Student: For a salt with one kind of divalent cation I would take the 1:1 charge law, a hyperbolic sine of the potential, and put in a valence. Why derive anything new?

Lecturer: A hyperbolic sine is odd: reverse the potential and the charge reverses with equal magnitude. We can test whether the 2:1 salt allows that. First the premises.

1. The electrode is planar and blocking. The solution fills x > 0, where x = 0 is the plane of closest approach of both ions. No ionic charge lies between the metal and this plane.
2. The salt is fully dissociated and supplies all the ions. Far from the electrode the cations (charge +2e) have number density n and the anions (charge −e) have 2n.
3. The ions are point charges in equilibrium at temperature T, in a medium of uniform permittivity ε = εᵣε₀. Each density follows a Boltzmann factor in the mean potential φ(x).
4. Far away, φ → 0 and dφ/dx → 0.

Write φ₂ = φ(0), ψ(x) = eφ(x)/kT and y = ψ(0) = eφ₂/kT. Here e is the positive elementary charge, k is Boltzmann's constant, and a prime means d/dx. When e carries an exponent such as ψ or y, it is the base of natural logarithms.

Student: Then the anion term gets a 2 from its density, and the cation term gets a 2 from its charge. Don't they cancel?

Lecturer: They make the prefactors equal, but the exponents stay different. The charge density is

ρ = 2e·n·e^(−2ψ) − e·2n·e^(ψ) = 2en[e^(−2ψ) − e^(ψ)].

It vanishes at ψ = 0, as neutrality far away requires. Poisson's equation εφ″ = −ρ becomes

ψ″ = (κ²/3)[e^(ψ) − e^(−2ψ)], with κ² = 6ne²/(εkT).   (1)

Student: That is nonlinear and second order. How do you get a charge without solving it?

Lecturer: Multiply (1) by 2ψ′. Both sides are then total derivatives:

(ψ′²)′ = (κ²/3)[2e^(ψ) + e^(−2ψ)]′.

Integrate from x to infinity. There ψ′ = 0 and the bracket equals 2 + 1 = 3, so

ψ′² = (κ²/3)[2e^(ψ) + e^(−2ψ) − 3].   (2)

Student: The square root of that bracket looks ugly.

Lecturer: Put w = e^(ψ). The bracket is (2w³ − 3w² + 1)/w². The cubic vanishes at w = 1, and so does its derivative 6w² − 6w, so (w − 1)² is a factor. Comparing the leading and constant terms gives

2w³ − 3w² + 1 = (w − 1)²(2w + 1).

Hence the bracket in (2) is G(ψ)², with

G(ψ) = [1 − e^(−ψ)]√(1 + 2e^(ψ)).

The second factor is positive, so G has the sign of ψ and vanishes only at ψ = 0.

Student: A square root also leaves a sign open. You could choose whichever one you like.

Lecturer: The boundary condition chooses it. Let y ≠ 0. If ψ reached zero at some finite x, (2) would give ψ′ = 0 there as well. The solution of (1) with those two values is ψ = 0 everywhere, by uniqueness of the initial value problem, and that contradicts y ≠ 0. So ψ keeps its sign, and by (2) ψ′ never vanishes. The profile is monotonic and tends to zero, so ψ′ has the sign opposite to ψ:

ψ′ = −(κ/√3)G(ψ).   (3)

Student: You have assumed that a decaying profile exists. Show me one.

Lecturer: Let q = √(1 + 2w). Then w′ = qq′ and w − 1 = (q² − 3)/2. Since w′ = wψ′, (3) gives w′ = −(κ/√3)(w − 1)q, and therefore

q′ = −[κ/(2√3)](q² − 3).

Its solutions are

q = √3 coth[(κx + X₀)/2] for y > 0,
q = √3 tanh[(κx + X₀)/2] for y < 0.

The value q(0) = √(1 + 2e^(y)) fixes X₀ > 0, because it exceeds √3 for y > 0 and lies between 1 and √3 for y < 0. In both cases q → √3, so w → 1 and ψ → 0. Differentiating (2) and dividing by 2ψ′, which is nonzero, returns (1). The profile exists.

Student: And the electrode charge?

Lecturer: Let σ be the charge per area on the metal. Gauss's law, with no charge between the metal and x = 0, gives

σ = −εφ′(0) = −(εkT/e)ψ′(0) = [εkTκ/(e√3)]G(y).

The square of the prefactor is ε²k²T²·6ne²/(3e²εkT) = 2εkTn. Therefore

σ = √(2εkTn) [1 − e^(−y)] √(1 + 2e^(y)).   (4)

This is the closed charge-potential law. It gives σ = 0 at y = 0 and a charge with the sign of φ₂ elsewhere.

Student: Near zero charge it must still be linear, hence odd. Where does your asymmetry begin?

Lecturer: At second order. Expand the two factors:

1 − e^(−y) = y − y²/2 + …
√(1 + 2e^(y)) = √3(1 + y/3 + …).

Their product is √3(y − y²/6 + …). The quadratic term breaks the odd symmetry. For finite potentials, compare +y with −y, where y > 0, and set u = e^(y). Equation (4) gives

|σ(−y)|/σ(y) = √[(u² + 2u)/(1 + 2u)].   (5)

The numerator exceeds the denominator by u² − 1, which is positive for u > 1. The negative electrode therefore holds the larger charge at equal |φ₂|. Far from zero charge, (4) tends to √(2εkTn)·√2·e^(y/2) on the positive side and to −√(2εkTn)·e^(|y|) on the negative side. The exponent on the negative side is twice as large because the counterion there is divalent.

Student: At least the diffuse-layer capacitance must have its minimum at zero charge.

Lecturer: Differentiate (4). With u = e^(y), now for either sign of y, and C = dσ/dφ₂,

C = (e/kT)√(2εkTn) · (u² + u + 1)/[u√(1 + 2u)].   (6)

This is positive, so σ rises steadily with φ₂. One more derivative gives

dC/dy = (e/kT)√(2εkTn) · (u³ − 3u − 1)/[u(1 + 2u)^(3/2)].

At u = 1 the numerator is −3, so C is still falling as the potential passes through zero charge in the positive direction.

Student: Then where is the minimum?

Lecturer: Solve u³ − 3u − 1 = 0 for u > 0. The cubic starts at −1 for u = 0, falls until u = 1, and then rises without bound, so it has one positive root. Substituting u = 2cos θ turns u³ − 3u into 2cos 3θ, so cos 3θ = 1/2 and θ = π/9 gives the positive root. The derivative changes from negative to positive there, and the minimum lies at

φ₂ = (kT/e) ln[2cos(π/9)],   (7)

which is positive. The charge is zero at φ₂ = 0, but the capacitance minimum is elsewhere.

Student: Put numbers on it, for Zn(ClO₄)₂ at bismuth.

Lecturer: Treat the bismuth as the blocking electrode of premise 1. No other property of the metal enters (4). Take a salt concentration c = 1 mM, which is 1 mol/m³, at T = 298 K. Assume a relative permittivity εᵣ = 78 for the model solution, and assume two electrode states with φ₂ = +0.05 V and φ₂ = −0.05 V.

With N_A the Avogadro constant, n = N_A c = 6.02 × 10²³ m⁻³. The decay length is 1/κ = 5.53 nm, the prefactor is √(2εkTn) = 0.00185 C/m², and |y| = 1.95. Equation (4) then gives

φ₂ = +0.05 V: σ = 0.00615 C/m²
φ₂ = −0.05 V: σ = −0.0126 C/m².

The negative state carries 2.05 times the charge of the positive one, in agreement with (5). By (7), the capacitance minimum lies at φ₂ = +0.0162 V. These values belong to the model with its assumed permittivity and potentials.

The charges of the two electrodes are nearly equal in magnitude close to φ₂ = 0, then draw apart, with the negative electrode always holding more. The curves give |σ| from (4) against |φ₂| for the two signs of the potential, with c = 1 mM, T = 298 K and εᵣ = 78 held fixed. Their right-hand ends are the two states just calculated.

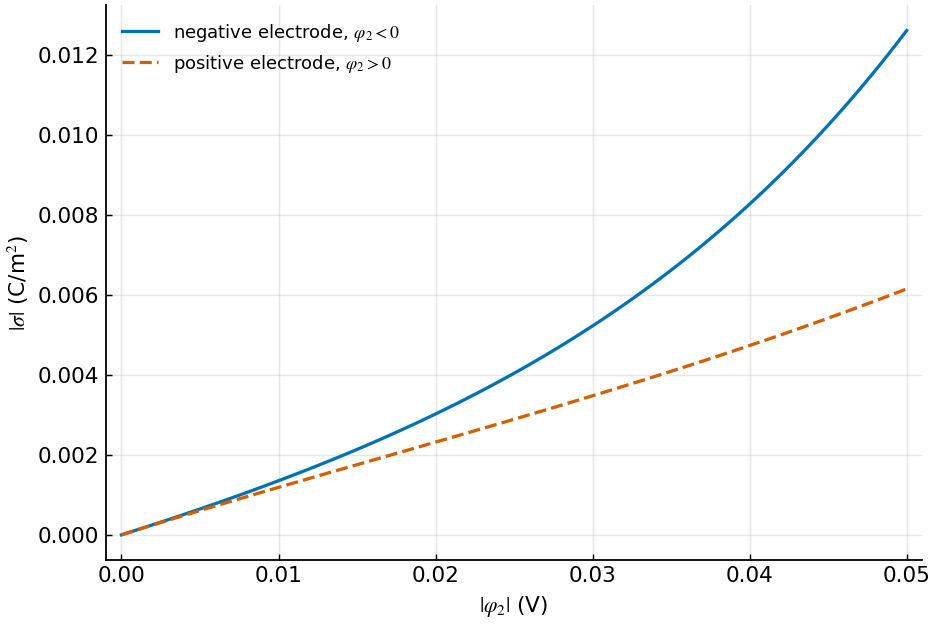

